\section*{Problem: a sharp band and a diffuse one in a model of IBr}

A model diatomic has the masses of IBr, $m_{\mathrm I}=126.904$ amu and $m_{\mathrm{Br}}=78.918$ amu, and no rotation. Its bound diabatic $0^+$ curve $V_2$, called B, rises through $R_c$ on its outer limb. There a repulsive $0^+$ curve $V_1$, called B$'$, falls through it. Energies are measured from the crossing and quoted as $E/hc$. All the following parameters are assumed:

\begin{itemize}
\item diabatic coupling $H=100\ \mathrm{cm^{-1}}$, half the smallest adiabatic gap;
\item difference of slopes $\Delta F=|V_2'-V_1'|=5000\ \mathrm{cm^{-1}}$ per \AA;
\item a diabatic B level at $E_2=400\ \mathrm{cm^{-1}}$, with local spacing $\hbar\omega_2=70\ \mathrm{cm^{-1}}$;
\item a level of the upper adiabatic well at $E_+^{(0)}=372\ \mathrm{cm^{-1}}$ before the Stokes correction, with local spacing $\hbar\omega_+=115\ \mathrm{cm^{-1}}$.
\end{itemize}

The spacings, the coupling parameter and the Stokes phase are held fixed over the range used. Find (a) the corrected level $E_+$, (b) the position and width of the resonance near $E_2$, (c) the width of the next B band above it, and (d) the width if $E_+$ is moved onto $E_2$.

\section*{Solution, as comments in the margin}

\paragraph{At ``the two phase integrals''.}
Left of $R_c$ the upper adiabatic curve follows B$'$ and the lower one follows B; on the right they exchange roles. Let $A$ and $C$ be the phases $\int k\,dR$ from the left turning points to $R_c$ on the upper and lower curves, and $B$ the phase from $R_c$ to the outer turning point on the upper curve. Then
\begin{equation}
\alpha_+=A+B,\qquad \alpha_2=C+B .
\end{equation}
Why does $\alpha_2$ give a diabatic level, though it is built from adiabatic curves? With $y=R-R_c$, each adiabatic curve departs from its diabat by
\begin{equation}
W(y)=\tfrac12\left[\sqrt{\Delta F^2y^2+4H^2}-\Delta F|y|\right],
\end{equation}
upwards on the upper curve and downwards on the lower. To first order, at constant speed $v_c$, this changes $k$ by $+W/\hbar v_c$ on the left part of the $\alpha_2$ path and by $-W/\hbar v_c$ on the right. Since $W$ is even, the changes cancel. In $\alpha_+$ both have the same sign and remain.

\paragraph{At ``the passage through the crossing''.}
Take linear diabats near $R_c$, constant coupling, and turning points outside the transition region. The Landau--Zener--St\"uckelberg matrix for rightward waves, in the order (upper, lower), is
\begin{equation}
N=\begin{pmatrix}\sqrt{1-P}\,e^{-i\phi}&-\sqrt P\\ \sqrt P&\sqrt{1-P}\,e^{i\phi}\end{pmatrix},\quad
P=e^{-2\pi\nu},\quad \nu=\frac{H^2}{\hbar v_c\Delta F},
\end{equation}
with the Stokes phase
\begin{equation}
\phi=\frac{\pi}{4}+\nu(\ln\nu-1)+\arg\Gamma(1-i\nu).
\end{equation}
Leftward waves pass with $N^{T}$. With time factor $e^{-iEt/\hbar}$, each reflection at a turning point contributes $-i$.

\paragraph{At ``hence the quantization condition''.}
Start a leftward wave on the upper curve just right of $R_c$. It splits, reflects on two left walls, recombines and reflects at the outer wall. No wave enters from the open B$'$ channel, so the round-trip factor must be 1:
\begin{equation}
-(1-P)e^{2i(\alpha_+-\phi)}-Pe^{2i\alpha_2}=1 .
\end{equation}
With $u=e^{2\pi\nu}-1$, so that $P=1/(1+u)$, this becomes
\begin{equation}
\left[1+e^{2i\alpha_2}\right]+u\left[1+e^{2i(\alpha_+-\phi)}\right]=0 .
\end{equation}
The levels $E_2$ and $E_+$ are defined by $\alpha_2=(v_2+\tfrac12)\pi$ and $\alpha_+-\phi=(v_++\tfrac12)\pi$. Because $\phi$ is subtracted, the correction raises the adiabatic level when $\phi>0$:
\begin{equation}
E_+=E_+^{(0)}+\hbar\omega_+\phi/\pi .
\end{equation}

\paragraph{At ``the sign of the Stokes phase''.}
Weak coupling checks it. For small $u$ the condition gives $\Gamma=4\nu\hbar\omega_2\cos^2(\alpha_+-\phi)$ with $\phi\to\pi/4$. Now take units with $\hbar^2/2\mu=1$, slopes $\pm1$ and energy $e$ above the crossing. The golden rule with Airy functions gives
\begin{equation}
\Gamma=2\pi H^2\hbar\omega_2\left[2^{-1/3}\mathrm{Ai}(-2^{2/3}e)\right]^2 .
\end{equation}
For large $e$ this tends to $(H^2/\sqrt e)\,\hbar\omega_2\cos^2(\tfrac43e^{3/2}-\tfrac{\pi}{4})$. Here $\alpha_+=\tfrac43e^{3/2}$ and $\nu=H^2/4\sqrt e$, so the two widths agree in phase and in prefactor.

\paragraph{At ``expanding near coincidence''.}
Linear phases turn the condition into
\begin{equation}
\left[1-e^{i\theta_2}\right]+u\left[1-e^{i\theta_+}\right]=0,\quad
\theta_2=\frac{2\pi(E-E_2)}{\hbar\omega_2},\quad \theta_+=\frac{2\pi(E-E_+)}{\hbar\omega_+}.
\end{equation}
First order requires $\theta_2+u\theta_+=0$. With $x=u\omega_2/\omega_+$ the position is
\begin{equation}
E=\frac{E_2+xE_+}{1+x}.
\end{equation}
This order is real, so the width needs the next one:
\begin{equation}
\theta_2+u\theta_+=-\frac i2\left(\theta_2^2+u\theta_+^2\right).
\end{equation}
Write the complex energy as $E-i\Gamma/2$, where $\Gamma$ is the full width at half maximum. The imaginary part on the left is $-\pi\Gamma(1+x)/\hbar\omega_2$. On the right insert $E-E_2=-x(E_2-E_+)/(1+x)$ and $E-E_+=(E_2-E_+)/(1+x)$:
\begin{equation}
\theta_2^2+u\theta_+^2=\frac{4\pi^2u(1+u)(E_2-E_+)^2}{(\hbar\omega_+)^2(1+x)^2}.
\end{equation}
Therefore
\begin{equation}
\Gamma=\frac{2\pi x(1+u)(E_2-E_+)^2}{\hbar\omega_+(1+x)^3}.
\end{equation}

\paragraph{At ``inserting the data'': part (a).}
The reduced mass is $\mu=48.7$ amu, and the speed at the crossing, taken at $E_2$, is
\begin{equation}
v_c=\sqrt{2E_2/\mu}=4.43\ \text{\AA}\,\mathrm{ps^{-1}}.
\end{equation}
In these units
\begin{equation}
\nu=\frac{(12.4\ \mathrm{meV})^2}{(0.658\ \mathrm{meV\,ps})(4.43\ \text{\AA}\,\mathrm{ps^{-1}})(620\ \mathrm{meV}\,\text{\AA}^{-1})}=0.0849.
\end{equation}
Hence $u=0.705$ and $\phi=0.540$ rad. The corrected level is
\begin{equation}
E_+=372\ \mathrm{cm^{-1}}+(115\ \mathrm{cm^{-1}})\frac{0.540}{\pi}=391.8\ \mathrm{cm^{-1}}.
\end{equation}

\paragraph{Part (b).}
The mixing ratio is $x=0.429$ and the mismatch is $E_2-E_+=8.24\ \mathrm{cm^{-1}}$. The resonance lies at $E=397.5\ \mathrm{cm^{-1}}$, with
\begin{equation}
\Gamma=\frac{2\pi(0.429)(1.71)(8.24\ \mathrm{cm^{-1}})^2}{(115\ \mathrm{cm^{-1}})(1.43)^3}=0.930\ \mathrm{cm^{-1}}.
\end{equation}
Numerical solution of the unexpanded condition gives $0.932\ \mathrm{cm^{-1}}$. The lifetime is $\hbar/\Gamma=5.71$ ps.

\paragraph{At ``the next band'': part (c).}
The next B level, at $470\ \mathrm{cm^{-1}}$, lies between the adiabatic levels at $391.8$ and $506.8\ \mathrm{cm^{-1}}$. The expansion is not used here. Numerical solution of the condition in $\theta_2$ and $\theta_+$ gives a resonance at $476.1\ \mathrm{cm^{-1}}$ with $\Gamma=16.9\ \mathrm{cm^{-1}}$, more than ten times the width in (b). The model progression thus has a sharp band followed by a diffuse one.

How does the width of a B band grow with the distance of its diabatic level from the nearest adiabatic one? The plot shows $\Gamma$ from the numerical solution and from the expansion, with $u=0.705$, $\hbar\omega_2=70\ \mathrm{cm^{-1}}$ and $\hbar\omega_+=115\ \mathrm{cm^{-1}}$ held fixed; the vertical lines mark the mismatches in (b) and (c), 8.24 and $36.8\ \mathrm{cm^{-1}}$. The two curves run together near coincidence, where the width tends to zero, while at large mismatch the expansion gives too large a width.

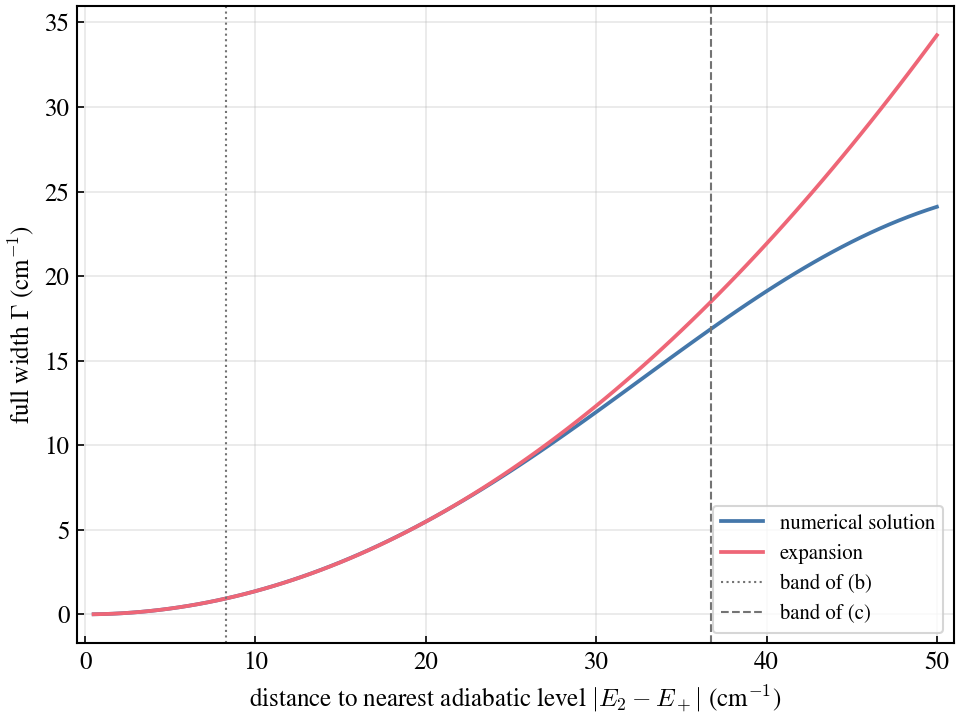

\paragraph{At ``the width vanishes'': part (d).}
If $E_+=E_2$, the energy $E=E_2$ makes both brackets of the quantization condition zero, whatever the value of $u$. Thus $\Gamma=0$ without any expansion. The cause is interference: the amplitude sent into the open channel is proportional to
\begin{equation}
\sqrt{P(1-P)}\left[e^{2i(\alpha_+-\phi)}-e^{2i\alpha_2}\right],
\end{equation}
and at coincidence both exponentials equal $-1$. The two paths through the left-hand region then cancel in the exit channel.